\section*{Minimum bond count of an arbitrary silicon face}

\subsection*{1. Premises and conventions}

\textbf{P1. Lattice.} Silicon has the diamond structure with cubic lattice constant $a$. Coordinates run along the cubic axes. Sublattice $A$ is face-centred cubic, with 4 sites per volume $a^3$. Every $A$ site has four bonds, all leading to $B$ sites, along
\begin{equation}
\mathbf b_i=\frac a4\,\mathbf s_i,\qquad i=1,2,3,4,
\end{equation}
\begin{equation}
\begin{array}{ll}
\mathbf s_1=(1,1,1), & \mathbf s_2=(1,-1,-1),\\
\mathbf s_3=(-1,1,-1), & \mathbf s_4=(-1,-1,1).
\end{array}
\label{eq:s}
\end{equation}
Every $B$ site has four bonds along $-\mathbf b_i$, all leading to $A$ sites.

\textbf{P2. Interface.} An interface divides the lattice sites into a set $S$, the silicon that remains, and a set $O$, the sites given up to the oxide. The unit vector $\mathbf n$ is the \emph{mean} normal and points from silicon to oxide. This means that there is a finite length $d$ such that
\begin{equation}
\mathbf n\cdot\mathbf r<-d\;\Rightarrow\;\mathbf r\in S,\qquad
\mathbf n\cdot\mathbf r>d\;\Rightarrow\;\mathbf r\in O .
\label{eq:band}
\end{equation}
Within the band $|\mathbf n\cdot\mathbf r|\le d$ the division is free. Steps, facets and atomic corrugation are thus allowed.

\textbf{P3. Count.} A Si--Si bond is cut if one end is in $S$ and the other in $O$. The sites of $S$ keep their ideal positions, and no new Si--Si bonds form. Each cut bond then leaves one bond end on the silicon side.

\textbf{P4. Areal density.} Let $D_R$ be a disc of radius $R$ in the plane $\mathbf n\cdot\mathbf r=0$. Let $C(R)$ be the number of cut bonds whose midpoints project along $\mathbf n$ into $D_R$. The areal density, per area of the mean plane, is
\begin{equation}
N=\liminf_{R\to\infty}\frac{C(R)}{\pi R^2}.
\end{equation}
$N_b(\mathbf n)$ is the least $N$ over all divisions that satisfy (\ref{eq:band}).

\textbf{Claim.}
\begin{equation}
N_b(\mathbf n)=\frac{4}{a^2}\,\max\left(|n_x|,|n_y|,|n_z|\right).
\label{eq:claim}
\end{equation}

Plan: a lower bound for every division (sections 3 to 5), then a division that reaches it (section 6).

\subsection*{2. Reduction by symmetry}

Three operations map the crystal onto itself:
\begin{itemize}
\item a permutation of the coordinates about an $A$ site, since it permutes the vectors (\ref{eq:s});
\item a reversal of two coordinates about an $A$ site, for the same reason;
\item inversion through a bond midpoint, which exchanges $A$ and $B$.
\end{itemize}
Inversion followed by a reversal of two coordinates reverses the third one alone, as far as directions are concerned. The operations together therefore produce every permutation and every choice of signs of $(n_x,n_y,n_z)$. They carry bonds into bonds and preserve areas, so $N_b$ is unchanged. The right side of (\ref{eq:claim}) is unchanged too. It suffices to treat
\begin{equation}
n_x\ge n_y\ge n_z\ge0 .
\label{eq:order}
\end{equation}

\subsection*{3. All bonds sorted into zigzag chains}

Take the bonds of types 1 and 4. Every site, $A$ or $B$, has one bond of each type. These bonds therefore link up into paths without branches. Starting at an $A$ site, go along $\mathbf b_1$ to a $B$ site, then along $-\mathbf b_4$ to the next $A$ site. The displacement is
\begin{equation}
\mathbf t_+=\mathbf b_1-\mathbf b_4=\frac a2\,(1,1,0).
\label{eq:tp}
\end{equation}
The path repeats with this period and is an infinite zigzag chain along $[110]$.

The bonds of types 2 and 3 form chains in the same way, with period
\begin{equation}
\mathbf t_-=\mathbf b_2-\mathbf b_3=\frac a2\,(1,-1,0).
\label{eq:tm}
\end{equation}
Each bond has one type and lies in one chain. Two different chains may share a site, but they share no bond. Bonds cut in different chains are therefore different bonds, and their numbers add.

\subsection*{4. Number of chains through unit area}

Call the straight line through the $A$ sites of a chain its axis. Let $\mathbf t$ be $\mathbf t_+$ or $\mathbf t_-$, with $\mathbf n\cdot\mathbf t\ne0$. Erect on $D_R$ the oblique prism with edge $\mathbf t$, one end face included and the other excluded. Its volume is $\pi R^2\,|\mathbf n\cdot\mathbf t|$.

An axis that pierces $D_R$ runs inside the prism over one period, and so has one $A$ site in it. An axis that does not pierce $D_R$ has none. The number of axes through $D_R$ is thus the number of $A$ sites in the prism. With 4 such sites per $a^3$ and an error that grows no faster than the rim, the number per area is
\begin{equation}
\nu=\frac{4}{a^3}\,|\mathbf n\cdot\mathbf t| .
\end{equation}
Insert (\ref{eq:tp}) and (\ref{eq:tm}):
\begin{equation}
\nu_+=\frac{2}{a^2}(n_x+n_y),\qquad
\nu_-=\frac{2}{a^2}(n_x-n_y).
\label{eq:nu}
\end{equation}
The order (\ref{eq:order}) has removed the modulus signs. For $n_x=n_y$ the second family runs parallel to the mean plane. It is then left out of the lower bound, in agreement with $\nu_-=0$.

\subsection*{5. Lower bound}

Follow a chain with $\mathbf n\cdot\mathbf t>0$. Far back, $\mathbf n\cdot\mathbf r<-d$ and its sites are in $S$. Far ahead, $\mathbf n\cdot\mathbf r>d$ and its sites are in $O$. Somewhere a site in $S$ is followed by a site in $O$. \emph{Each such chain contains at least one cut bond.}

Position of that bond: by (\ref{eq:band}) it has an end in $O$, with $\mathbf n\cdot\mathbf r\ge-d$, and an end in $S$, with $\mathbf n\cdot\mathbf r\le d$. It therefore lies within a bond length of the band. The chain stays within a bond length of its axis, and the axis crosses the band at a fixed nonzero angle. The midpoint of the cut bond thus projects to within some distance $\rho$ of the point where the axis pierces the mean plane. This $\rho$ does not depend on $R$.

All chains whose axes pierce $D_{R-\rho}$ therefore contribute to $C(R)$:
\begin{equation}
C(R)\ge(\nu_++\nu_-)\,\pi(R-\rho)^2-cR ,
\end{equation}
with a constant $c$ for the rim. Divide by $\pi R^2$ and let $R\to\infty$:
\begin{equation}
N\ge\nu_++\nu_-=\frac{2}{a^2}\left[(n_x+n_y)+(n_x-n_y)\right]=\frac{4n_x}{a^2}.
\label{eq:lower}
\end{equation}
The bound holds for every division allowed by P2.

\subsection*{6. A division that reaches the bound}

Equality in (\ref{eq:lower}) is reached by a division that cuts each crossing chain once and no other chain. Give every site a level,
\begin{equation}
\ell(\mathbf r)=\frac4a\,\mathbf n\cdot\mathbf r+
\left\{\begin{array}{ll}0,&\mathbf r\in A,\\ \delta,&\mathbf r\in B,\end{array}\right.
\qquad
\delta=\max(0,\;n_y+n_z-n_x),
\label{eq:level}
\end{equation}
and let $S$ consist of the sites with $\ell<\tau$, for a fixed number $\tau$. Since $\ell$ differs from $4\,\mathbf n\cdot\mathbf r/a$ by at most $\delta$, condition (\ref{eq:band}) holds with a finite $d$.

Along a chain of the first family, the level rises in turn by
\begin{equation}
u_1=n_x+n_y+n_z+\delta,\qquad u_2=n_x+n_y-n_z-\delta .
\label{eq:u}
\end{equation}
Along a chain of the second family it rises in turn by
\begin{equation}
v_1=n_x-n_y-n_z+\delta,\qquad v_2=n_x-n_y+n_z-\delta .
\label{eq:v}
\end{equation}
In each pair the first entry is the step from $A$ to $B$ and the second the step from $B$ to $A$, which explains the sign of $\delta$.

None of the four steps is negative:
\begin{itemize}
\item $u_1\ge0$, as a sum of nonnegative terms.
\item $v_1\ge0$, because $\delta\ge n_y+n_z-n_x$.
\item If $\delta=0$, then $u_2=n_x+(n_y-n_z)\ge0$ and $v_2=(n_x-n_y)+n_z\ge0$.
\item If $\delta=n_y+n_z-n_x$, then $u_2=2(n_x-n_z)\ge0$ and $v_2=2(n_x-n_y)\ge0$.
\end{itemize}

The level therefore never falls along a chain. Once a chain has left $S$ it does not return, and it has at most one cut bond. For the two families the rise per period is
\begin{equation}
u_1+u_2=2(n_x+n_y),\qquad v_1+v_2=2(n_x-n_y).
\end{equation}
If the rise is positive, the level runs from $-\infty$ to $+\infty$ and there is one cut bond. If it is zero, which happens in the second family for $n_x=n_y$, both steps vanish, the level is constant and no bond is cut.

The cut bonds are thus as many as the crossing chains. Displacements by at most $\rho$ between cut bond and piercing point affect the rim alone, so
\begin{equation}
N=\nu_++\nu_-=\frac{4n_x}{a^2}.
\end{equation}
With (\ref{eq:lower}) this is the minimum. Undoing the reduction of section 2 replaces $n_x$ by the largest of the three moduli, which proves (\ref{eq:claim}).

\subsection*{7. The three low-index faces, counted by hand}

\textbf{(100).} $\max|n_i|=1$ and $N_b=4/a^2$. Hand count: the atomic layers are $a/4$ apart and the crystal has 8 sites per $a^3$, hence $2/a^2$ sites per layer. Each site has two bonds to the next layer. The product is $4/a^2$.

\textbf{(110).} $\max|n_i|=1/\sqrt2$ and $N_b=2\sqrt2/a^2$. Hand count: the layers are $a/(2\sqrt2)$ apart, hence $2\sqrt2/a^2$ sites per layer. Each site has two bonds within its layer, one to the layer above and one to the layer below. One bond per site is cut.

\textbf{(111).} $\max|n_i|=1/\sqrt3$ and $N_b=4/(\sqrt3\,a^2)$. Hand count: the $A$ layers are $a/\sqrt3$ apart, hence $4/(\sqrt3\,a^2)$ sites per $A$ layer. Seen from such a layer, one bond per site points up along $\mathbf n$ and three point obliquely down. A plane through the single bonds cuts one bond per site and gives the minimum. A plane through the oblique bonds cuts three times as many.

\textbf{Extremes.} The squares of the components add to 1, so the largest modulus lies between $1/\sqrt3$ and 1:
\begin{equation}
\frac{4}{\sqrt3\,a^2}\le N_b(\mathbf n)\le\frac4{a^2}.
\end{equation}
The lower limit requires three equal moduli, the faces $\{111\}$. The upper limit requires a single nonzero component, the faces $\{100\}$.

\subsection*{8. Why the interface must be free to corrugate}

Let $\delta$ in (\ref{eq:level}) be any real number for the moment. A bond of type $i$ has the level difference $\mathbf n\cdot\mathbf s_i+\delta$ between its ends, and is cut if $\tau$ falls between the two levels. There are $4/a^3$ bonds of each type per volume, and a unit of level corresponds to a height $a/4$. Averaged over $\tau$, the density of cut bonds is
\begin{equation}
\overline N(\delta)=\frac{1}{a^2}\sum_{i=1}^{4}\left|\mathbf n\cdot\mathbf s_i+\delta\right| .
\label{eq:avg}
\end{equation}
A flat plane has $\delta=0$. With the order (\ref{eq:order}),
\begin{equation}
\overline N(0)=\frac{1}{a^2}\left[3n_x+n_y+n_z+|n_x-n_y-n_z|\right],
\end{equation}
\begin{equation}
\overline N(0)=\left\{\begin{array}{ll}
4n_x/a^2, & n_x\ge n_y+n_z,\\
2(n_x+n_y+n_z)/a^2, & n_x<n_y+n_z .
\end{array}\right.
\label{eq:flat}
\end{equation}
In the first case section 6 gives $\delta=0$, and a flat cut has the minimum count. In the second case the mean over flat cuts exceeds the minimum by the factor $(n_x+n_y+n_z)/(2n_x)$.

How many bonds does corrugation save as the face turns from (100) through (111) to (011)? The plot compares the minimum $N_b a^2$ with the mean over flat cuts, $\overline N(0)\,a^2$, for a normal tilted by an angle $\theta$ from $[100]$ towards $[011]$. The two coincide up to $\theta=$ 35.3$^\circ$, where $n_x=n_y+n_z$, then separate until the flat mean is $3/2$ times the minimum at (111), and meet again at (011).

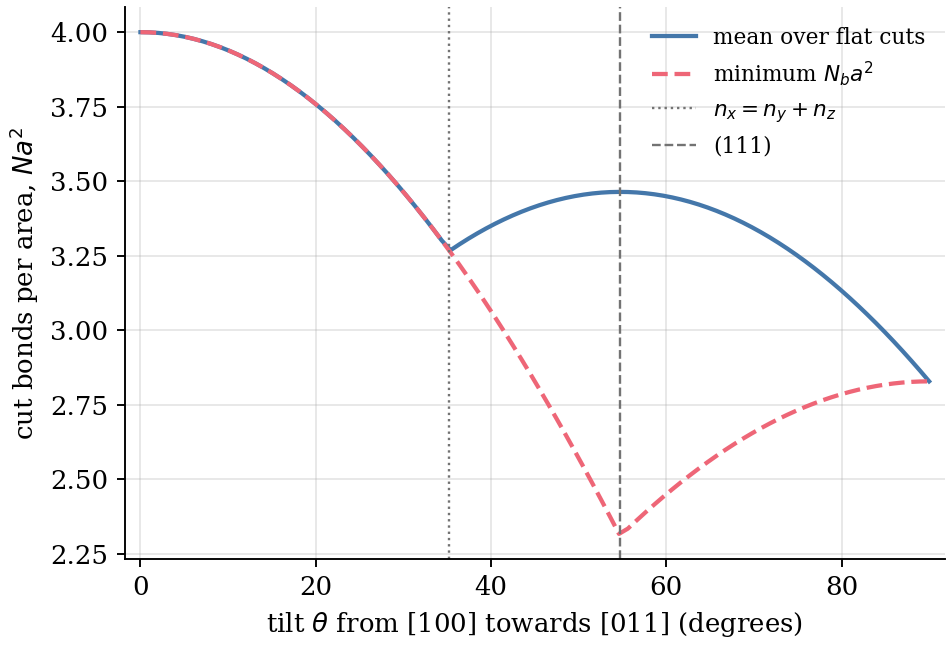

\textbf{Example, the face (433).} Write $\mathbf M=(4,3,3)$ and $\mathbf n=\mathbf M/|\mathbf M|$, and multiply all levels by $|\mathbf M|$. The $A$ sites then occupy all even integers, with $2/(|\mathbf M|a^2)$ sites per level. For a flat cut the four bond types change the level by
\begin{equation}
10,\quad-2,\quad-4,\quad-4 .
\end{equation}
A cut that passes through no site crosses $5+1+2+2=10$ bonds, counting one for each type and each $A$ level involved. This number is the same at every height. With the shift $|\mathbf M|\delta=3+3-4=2$ the changes become
\begin{equation}
12,\quad0,\quad-2,\quad-2 ,
\end{equation}
and the count is $6+0+1+1=8$. The shifted division gives
\begin{equation}
N=8\cdot\frac{2}{|\mathbf M|a^2}=\frac4{a^2}\cdot\frac4{|\mathbf M|},
\end{equation}
as (\ref{eq:claim}) demands. Every flat cut of this face severs $5/4$ times as many bonds.

\subsection*{9. Consequences for a (100) wafer}

\textbf{Off-cut.} Tilt the face by an angle $\theta$ from $[100]$, towards any azimuth. Then $n_x=\cos\theta$, and the other two moduli are at most $\sin\theta$. For $0\le\tan\theta\le1$ the first component remains the largest, and
\begin{equation}
N_b(\theta)=\frac{4}{a^2}\cos\theta .
\label{eq:tilt}
\end{equation}
The azimuth drops out. An area $F$ of the tilted face projects onto the (100) plane as $F\cos\theta$, so the number of cut bonds is
\begin{equation}
N_b(\theta)\,F=\frac4{a^2}\,F\cos\theta .
\end{equation}
Per \emph{projected} area the count is that of the untilted face. In the minimum configuration the steps add no cut bonds.

\textbf{Facets.} For the order (\ref{eq:order}) the normal can be written as
\begin{equation}
\mathbf n=\frac{n_x+n_z}2(1,1,1)+\frac{n_y-n_z}2(1,1,-1)+\frac{n_x-n_y}2(1,-1,-1).
\label{eq:facet}
\end{equation}
All three coefficients are nonnegative and their sum is $n_x$. Unit area of the mean face can thus be replaced by $\{111\}$ facets whose areas are $\sqrt3$ times these coefficients. Their bond count, without edges, is
\begin{equation}
\sqrt3\,n_x\cdot\frac{4}{\sqrt3\,a^2}=\frac{4n_x}{a^2}.
\end{equation}
For (100) the coefficients are $1/2$, $0$ and $1/2$: grooves with two kinds of $\{111\}$ walls. The walls have $\sqrt3$ times the area of the flat face and, apart from edges, the same number of cut bonds.

\subsection*{10. Numerical illustration: Si(100) wafer}

Model: a diamond lattice with the assumed lattice constant $a=$ 0.54 nm. The wafer face is (100), off-cut by 4$^\circ$ towards $[011]$. The numbers below are those of the model.

The normal is
\begin{equation}
\mathbf n=\left(\cos\theta,\;\frac{\sin\theta}{\sqrt2},\;\frac{\sin\theta}{\sqrt2}\right).
\end{equation}
Its first component is the largest, so (\ref{eq:tilt}) applies. It also exceeds the sum of the other two, so by section 8 a flat cut has the minimum count. The other low-index faces are listed with the same $a$.

\begin{center}
\begin{tabular}{lll}
face & $N_b a^2$ & $N_b$ (cm$^{-2}$)\\
\hline
(100) & 4 & 1.37 × 10¹⁵\\
(100), off-cut & 3.99 & 1.37 × 10¹⁵\\
(110) & 2.83 & 9.70 × 10¹⁴\\
(111) & 2.31 & 7.92 × 10¹⁴
\end{tabular}
\end{center}

The off-cut lowers the bond count per area of the wafer face by the fraction $1-\cos\theta$, which is 0.24 \%. The face then has at least 13.7 cut Si--Si bonds per nm$^2$.